Dear colleague,

Here is how the first burst of ion current in your diborane discharge responds to a change of voltage, plasma density, ion mass or sheath-edge speed. I derive the transient, predict each response by reasoning, and then calculate it.

The wafer is a plane wall at x = 0, with plasma at x > 0. In the reference case there is one ion species, B⁺, of charge e, mass M = 11 amu and density n₀ = 10¹⁶ m⁻³. The ions start at rest, move without collisions and are absorbed on landing. At t = 0 the wall steps to the potential −V₀, with V₀ = 1 kV. The electrons withdraw at once behind a sharp edge at x = s, where the field vanishes, and leave a uniform slab of ions, the ion matrix.

In SI units, Poisson's equation gives a field en₀(s − x)/ε₀ toward the wall and a potential drop en₀s²/(2ε₀). Setting this drop equal to V₀ gives the initial width s₀. With the speed u₀ of an ion of energy eV₀ and the ion plasma frequency ω, the scales are

s₀ = √[2ε₀V₀/(en₀)], u₀ = √(2eV₀/M), ω = u₀/s₀ = √[e²n₀/(ε₀M)].

Two more premises define the model. First, the edge advances at constant speed, s = s₀ + βu₀t. I fix β by equating the rate at which the edge uncovers charge, en₀βu₀, to the Child-law current density of a gap s₀, which is (4/9)ε₀u₀V₀/s₀². This gives β = 2/9. Second, the field keeps its uniform-density form while the ions move, so an ion accelerates toward the wall at ω²(s − x). The drop across this prescribed field grows as V₀(s/s₀)², so V₀ fixes the initial state, and I take no impact energies from the model. By J I mean the ion current density at the wall, without displacement current or emitted electrons.

Put T = ωt and y = x/s₀. An ion starting at y = ξ obeys d²y/dT² = y − 1 − βT, and the solution starting from rest is

y = 1 + βT − (1 − ξ) cosh T − β sinh T.

Since ∂y/∂ξ = cosh T is positive, the ions land in the order of their starting positions. Setting y = 0 identifies the one that lands at time T:

ξ(T) = 1 − [1 − β(sinh T − T)]/cosh T.

The dose, meaning the number of ions landed per unit area, is D = n₀s₀ξ(T). Then J = e dD/dt gives

J/(en₀u₀) = j(T) = [sinh T + βg(T)]/cosh²T,

g(T) = 1 + T sinh T − cosh T.

The function g starts at zero and has the derivative T cosh T, so g and j are positive for T > 0. The current peaks at the time T₁ where dj/dT = 0:

(1 + βT₁)(1 − sinh²T₁) + 2β sinh T₁ (cosh T₁ − 1) = 0.

The last matrix ion, ξ = 1, lands at the clearing time T₂ given by

sinh T₂ − T₂ = 1/β.

The formula for j holds for 0 ≤ T ≤ T₂, and the dose at clearing is D₂ = n₀s₀. For β = 2/9 the roots are T₁ = 0.945 and T₂ = 2.67, and the peak height is j(T₁) = 0.554. Your reference case has s₀ = 3.32 mm, u₀ = 132 km/s, 1/ω = 25.1 ns and en₀u₀ = 21.2 mA/cm². Below, t₁ = T₁/ω and t₂ = T₂/ω are the peak and clearing times, and J₁ is the peak current density.

Now the predictions, with one change at a time.

1. Four times the voltage. The matrix becomes twice as wide, and the field at the wall doubles. An ion starting at a given fraction of s₀ has twice as far to go, but it has twice the acceleration, and the edge moves twice as fast. It therefore lands at the same time as before. Twice as many ions arrive on an unchanged schedule, so the current doubles at every instant and D₂ doubles.

2. Four times the density. The matrix is half as wide, and the field at the wall doubles. Half the distance at twice the acceleration takes half the time, and in that time the edge, at unchanged speed, covers the same fraction of s₀. The thinner matrix holds twice as many ions. Twice the charge in half the time makes the peak four times as high.

3. A heavier ion. Replace B⁺ by B₂H₅⁺, of mass 27 amu, at the same ion density. The width and the initial field do not contain the mass, so D₂ is unchanged. The acceleration falls as 1/M and the edge speed as 1/√M, so all times stretch by the square root of the mass ratio, 1.57. The peak current falls by the same factor. Each ion now carries two boron atoms, so the matrix delivers twice the boron.

4. A faster edge. Multiply the Child-law value by an assumed factor of 2, so that β = 4/9. The field at each point of the sheath grows faster, and because g is positive the current is higher at each T > 0 up to clearing. The matrix holds the same number of ions, so it must clear earlier. For the size, evaluate the new current at the old peak time. It exceeds the old peak by (2/9)g(T₁)/cosh²T₁, or 10.1 percent, and this is a lower bound on the rise of the peak. Differentiating the clearing condition gives

dT₂/d(ln β) = −1/[β(cosh T₂ − 1)] = −0.722.

Multiplying by ln 2 estimates the shift of the clearing time as -12.6 ns.

For the calculation I insert each changed parameter into the scales and solve for T₁ and T₂ with the corresponding β. The last column is the dose D(τ) collected in a fixed gate from t = 0 to τ = 20 ns, which closes before clearing in all five cases.

Case | t₁ (ns) | J₁ (mA/cm²) | t₂ (ns) | D₂ (cm⁻²) | D(τ) (cm⁻²)
Reference | 23.7 | 11.8 | 67.0 | 3.32 × 10⁹ | 8.82 × 10⁸
Voltage × 4 | 23.7 | 23.5 | 67.0 | 6.65 × 10⁹ | 1.76 × 10⁹
Density × 4 | 11.9 | 47.0 | 33.5 | 6.65 × 10⁹ | 4.50 × 10⁹
B₂H₅⁺ | 37.2 | 7.50 | 105 | 3.32 × 10⁹ | 4.03 × 10⁸
β = 4/9 | 25.2 | 13.0 | 55.2 | 3.32 × 10⁹ | 9.30 × 10⁸

The first three changes reproduce the predicted factors. The faster edge raises the peak by 10.4 percent, above the lower bound, and shifts the clearing time by -11.8 ns, somewhat less in magnitude than estimated.

The gated dose D(τ) = n₀s₀ξ(ωτ) responds differently from D₂, because a change of ω moves the transient relative to the gate. A denser plasma both holds more ions in its matrix and delivers a larger fraction of them by the time τ, so the gain must exceed the factor 2 found for D₂. The calculated factor is 5.10. The heavier ion delivers a smaller fraction, and the gated ion dose falls to 0.457 of its reference value. Even with two boron atoms per ion, the gate then collects 0.913 times the reference amount of boron, which is a loss.

How much of each current pulse does the gate catch? The plot shows J(t) for the five cases of the table, up to just before the dense plasma clears at 33.5 ns, and the area under each curve to the left of τ = 20 ns is eD(τ). Only the dense plasma passes its peak before the gate closes, while the higher voltage doubles the reference curve without shifting it, the faster edge lifts it slightly, and the B₂H₅⁺ current is still rising at the end of the plot.

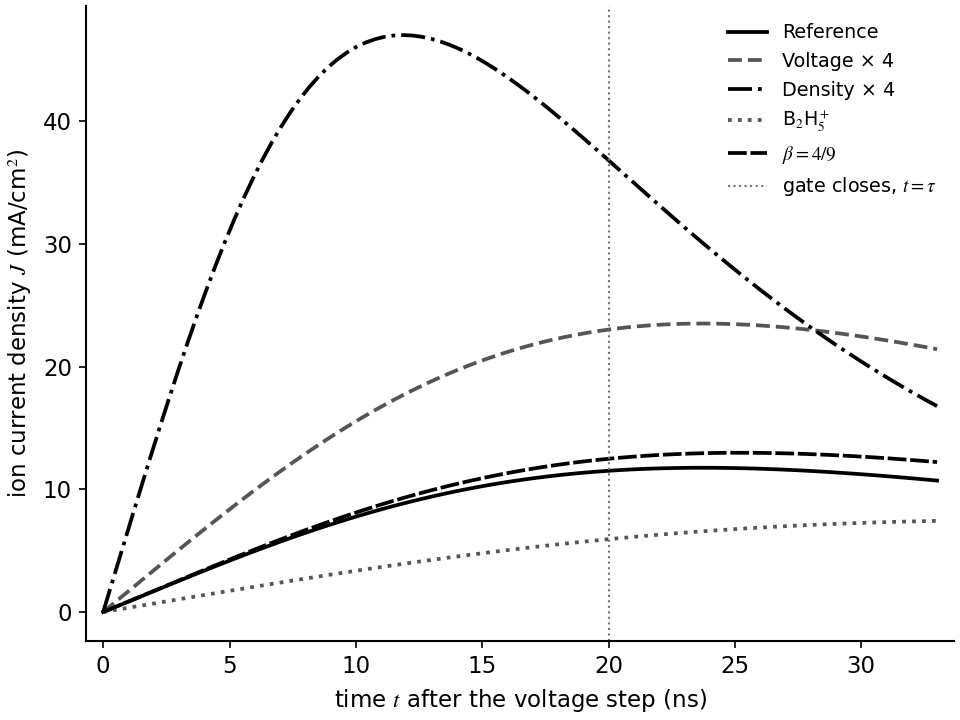

For small drifts at fixed β, define p = Tj(T)/ξ(T) at T = ωτ. Since n₀s₀ varies as √(n₀V₀) and ω as √(n₀/M), logarithmic differentiation gives

δD/D = (1/2) δV₀/V₀ + [(1 + p)/2] δn₀/n₀ − (p/2) δM/M.

In the reference case p = 1.63. To first order, a rise of 1 percent in density adds 1.31 percent to the gated dose, whereas a rise of 1 percent in voltage adds 1/2 percent.

Finally, the ratio t₂/t₁ = T₂/T₁ depends on β alone. It stays at 2.82 when you change voltage, density or mass, and it falls to 2.19 for the faster edge. Within the model, this ratio separates a change of β from the other three changes.

With best regards,
Your colleague in theory